# Thermal lag and the minimum temperature swing of a desorption cycle

Consider an etching cycle that keeps a modified layer at a temperature $T_1$ and desorbs it at a higher temperature $T_2$. The minimum swing follows from two rate conditions if the temperature is assumed to change in instantaneous steps. We drop that assumption for a lamp-heated wafer, derive the first correction and evaluate it for a model of chlorinated silicon.

## The bound for instantaneous steps

Let $\theta$ be the fraction of the modified layer still on the surface. The layer is formed at the start of the hold and is not replenished. It leaves by first-order desorption with one activation energy $E_\mathrm{des}$ and a constant prefactor $\nu$:

$$\frac{d\theta}{dt}=-r(T)\,\theta,\qquad r(T)=\nu\,e^{-E_\mathrm{des}/kT}.$$

Here $k$ is Boltzmann's constant and $T$ the absolute temperature. Over any interval, $\theta$ falls by the factor $\exp(-\int r\,dt)$.

The hold, of length $t_1$, may lose at most a fraction $d$. The removal step, of length $t_2$, must end with at most a fraction $p$ of the layer that entered it. Hence

$$\int_\mathrm{hold} r\,dt\le D\equiv\ln\frac{1}{1-d},\qquad \int_\mathrm{removal} r\,dt\ge P\equiv\ln\frac1p. \tag{1}$$

At constant temperatures these conditions read $r(T_1)t_1\le D$ and $r(T_2)t_2\ge P$. Dividing and taking the logarithm gives

$$A\equiv\frac{E_\mathrm{des}}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\ge A_0\equiv\ln\frac{t_1P}{t_2D}. \tag{2}$$

An isothermal cycle has $A=0$ and therefore needs $t_2/t_1\ge P/D$. For $A_0>0$ the smallest swing combines the warmest permitted hold with the coolest permitted removal:

$$T_1=\frac{E_\mathrm{des}}{k\ln(\nu t_1/D)},\qquad T_{2,0}=\frac{E_\mathrm{des}}{k\ln(\nu t_2/P)}. \tag{3}$$

A subscript 0 marks values for instantaneous steps.

## Where the assumption enters

The passage from (1) to (2) replaced each integral by a rate times a duration. For a general temperature history, define the effective times

$$t_1^*=\int_\mathrm{hold}\frac{r(T)}{r(T_1)}\,dt,\qquad t_2^*=\int_\mathrm{removal}\frac{r(T)}{r(T_2)}\,dt.$$

The same division now yields

$$A\ge A_0+\ln\frac{t_2}{t_2^*}+\ln\frac{t_1^*}{t_1}. \tag{4}$$

The assumption thus enters twice, through a heating term and a hold term. If $T$ stays between $T_1$ and $T_2$, then $t_2^*\le t_2$ and $t_1^*\ge t_1$, so neither term can lower the bound.

To evaluate them, take a wafer of uniform temperature, thickness $L$ and constant heat capacity $c$ per volume. It loses heat to a chuck at $T_1$ through a constant heat-transfer coefficient $h$, and by no other path. While the lamp is on, the wafer absorbs a constant flux $q$:

$$cL\frac{dT}{dt}=q-h(T-T_1).$$

The time constant is $\tau=cL/h$. From here on $T_2$ is the plateau temperature under the lamp, and the swing is $\Delta=T_2-T_1=q/h$.

We follow one lamp pulse of length $t_2$ that starts at $T_1$, then a dark wait $t_w$, then the next hold. The residue is judged at the moment the lamp turns off.

## Heating: the time lost to the ramp

During the pulse, $T=T_2-\Delta e^{-t/\tau}$. Introduce

$$x=\frac{E_\mathrm{des}}{k}\left(\frac1T-\frac1{T_2}\right),\qquad b=\frac{E_\mathrm{des}}{kT_2}.$$

Then $r(T)/r(T_2)=e^{-x}$, and $x$ falls from $A$ towards zero. Since $T=T_2b/(b+x)$, we have $\Delta e^{-t/\tau}=T_2x/(b+x)$. Logarithmic differentiation gives

$$-\frac{dt}{\tau}=\left(\frac1x-\frac1{b+x}\right)dx.$$

Write the time lost over the whole approach to the plateau as $\int_0^\infty(1-e^{-x})\,dt=g\tau$. Then

$$g=\int_0^A(1-e^{-x})\left(\frac1x-\frac1{b+x}\right)dx.$$

The $1/x$ part equals $\ln A+\gamma+\mathrm{E}_1(A)$, where $\gamma$ is Euler's constant and $\mathrm{E}_1(z)=\int_z^\infty e^{-s}\,ds/s$. The other part contributes $-\ln(1+A/b)+\int_0^A e^{-x}dx/(b+x)$. Together,

$$g=\ln a+\gamma+\rho,\qquad a=\frac{Ab}{A+b}=\frac{E_\mathrm{des}\Delta}{kT_2^2}, \tag{5}$$

$$\rho=\mathrm{E}_1(A)+e^{b}\left[\mathrm{E}_1(b)-\mathrm{E}_1(A+b)\right].$$

Replacing the denominators in these integrals by their smallest values shows that $0<\rho<e^{-A}/A+1/b$. For large $A$ and $b$, the ramp therefore costs about $\ln a+\gamma$ time constants.

The pulse ends at $t_2$, so the part $\varepsilon$ of the loss that would accrue later must be given back:

$$t_2^*=t_2-g\tau+\varepsilon,\qquad 0<\varepsilon<\tau A\,e^{-t_2/\tau}. \tag{6}$$

The limit on $\varepsilon$ follows by integrating $1-e^{-x}\le x\le Ae^{-t/\tau}$ from $t_2$ to infinity.

## Cooling: heat carried into the hold

At a time $t$ into the hold, $T-T_1\le\Delta e^{-(t_w+t)/\tau}$. The exponent $y=\ln[r(T)/r(T_1)]$ therefore obeys

$$y=\frac{E_\mathrm{des}(T-T_1)}{kTT_1}\le y_\mathrm{m}e^{-t/\tau},\qquad y_\mathrm{m}=\frac{E_\mathrm{des}\Delta}{kT_1^2}\,e^{-t_w/\tau}.$$

Convexity of the exponential gives $e^y-1\le(e^{y_\mathrm{m}}-1)e^{-t/\tau}$. Integrating over the hold and using $\ln(1+z)\le z$, we find

$$\ln\frac{t_1^*}{t_1}\le\frac{\tau}{t_1}\left(e^{y_\mathrm{m}}-1\right). \tag{7}$$

## The first correction

Let $\tau$ become small at fixed $t_2$ and fixed $t_w>0$. By (6) and (7), $\varepsilon$ and the hold term vanish faster than any power of $\tau$. Without them, $T_1$ keeps its value from (3), and equality in (4) requires

$$A=A_0-\ln\left(1-\frac{g\tau}{t_2}\right), \tag{8}$$

where $g$ depends on $A$ directly and through $b=E_\mathrm{des}/kT_1-A$. To first order in $\tau/t_2$ we may use $g_0$, the value of (5) at the temperatures (3). The corrected bound is

$$\boxed{\frac1{T_1}-\frac1{T_2}\ge\frac{k}{E_\mathrm{des}}\left\{\ln\left[\frac{t_1}{t_2}\,\frac{\ln(1/p)}{\ln[1/(1-d)]}\right]+\frac{g_0\tau}{t_2}\right\}} \tag{9}$$

It holds to first order in $\tau/t_2$ for the model above (first-order desorption with one energy and a constant prefactor, a single thermal time constant, constant lamp flux, a pulse starting at $T_1$, residue judged at lamp-off) when $\tau\ll t_2$, $g_0\tau\ll t_2$ and the wait makes (7) small beside $g_0\tau/t_2$.

At fixed $T_1$, $dA=E_\mathrm{des}\,dT_2/kT_2^2$, so the plateau must rise by

$$\delta T_2=\frac{kT_{2,0}^2}{E_\mathrm{des}}\,\frac{g_0\tau}{t_2},\qquad \frac{\delta T_2}{\Delta_0}=\frac{g_0}{a_0}\,\frac{\tau}{t_2}. \tag{10}$$

If the plateau is left at $T_{2,0}$ instead, the removal integral shrinks from $P$ to $P(1-g_0\tau/t_2)$, and the residue becomes

$$p'=p\,\exp\left(\frac{Pg_0\tau}{t_2}\right). \tag{11}$$

## Size for lamp-heated chlorinated silicon

Model the chlorinated layer with an assumed $E_\mathrm{des}$ = 2.0 eV and an assumed $\nu$ = 1 × 10¹³ s⁻¹. For the wafer and chuck, assume $c$ = 2.0 J/(cm³ K) and $h$ = 2000 W/(m² K). All results below belong to this model.

The wafer is 0.775 mm thick, which gives $\tau$ = 0.775 s. The recipe has $t_1$ = 20 s, $t_2$ = 10 s and $t_w$ = 5 s, with $d$ = 0.01 and $p$ = 0.01. An isothermal cycle would need $t_2/t_1$ of at least 458, so this recipe needs a swing.

Equation (3) gives $T_1$ = 618.4 K. From (5), $a_0$ = 5.58, $\rho_0$ = 0.0317 and $g_0$ = 2.33. The ramp costs 1.80 s of the pulse, and the first correction to $A$ is $g_0\tau/t_2$ = 0.180.

| Treatment | $A$ | $T_2$ (K) | Swing (K) |
|---|---|---|---|
| Instantaneous steps, (2) and (3) | 6.82 | 755.8 | 137.4 |
| First order, (9) and (10) | 7.00 | 760.2 | 141.8 |
| Numerical root of (8) | 7.02 | 760.8 | 142.3 |

The first correction adds 4.4 K, or 3.2% of the swing. Solving (8) without expansion adds 5.0 K. At that plateau, $\varepsilon$ is below 1.4 × 10⁻⁵ s. The limit (7) on the hold term is 5.3 × 10⁻⁴, less than one percent of the heating correction.

The root of (8) leaves the instantaneous-step value along the first-order line and then bends above it, so the expansion underestimates the minimum swing increasingly as the wafer thickens. The swing is plotted against $L$, and hence against $\tau=cL/h$, at fixed $c$ and $h$, with $t_1$ = 20 s, $t_2$ = 10 s, $d$ = 0.01 and $p$ = 0.01. All three curves omit $\varepsilon$ and the hold term, and a thicker wafer needs a longer wait to keep the latter small.

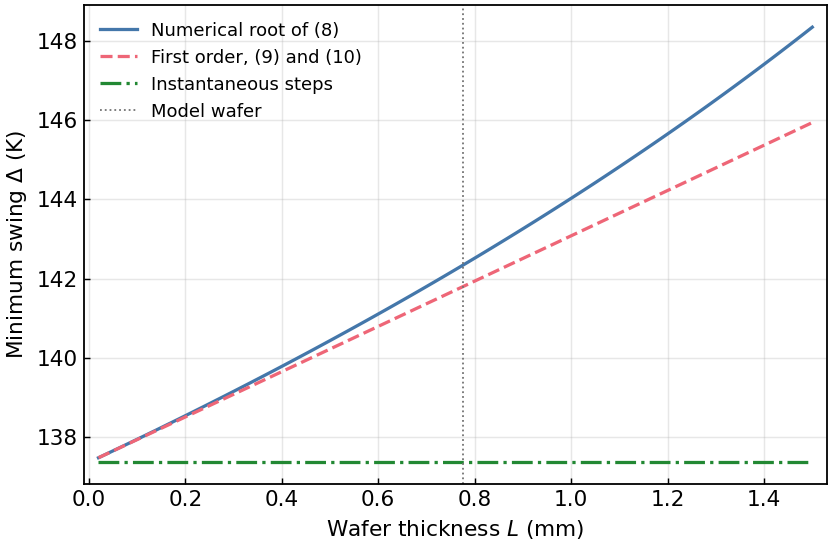

The residue responds more strongly than the swing, because $g_0\tau/t_2$ is divided by $a_0$ in (10) but multiplied by $P$ and exponentiated in (11). A recipe set from the instantaneous-step bound leaves 2.3% of the layer, more than twice the target. Meeting the target takes an increase in absorbed lamp flux from 27.5 to 28.5 W/cm².

The small hold term depends on the wait. With $t_w=0$, integrating the rate along the cooling curve after the corrected pulse gives a hold loss of 9.4%, more than five times the allowance. In this model, thermal lag is therefore met by a plateau 5.0 K higher and by a wait that lengthens the cycle from 30 s to 35 s.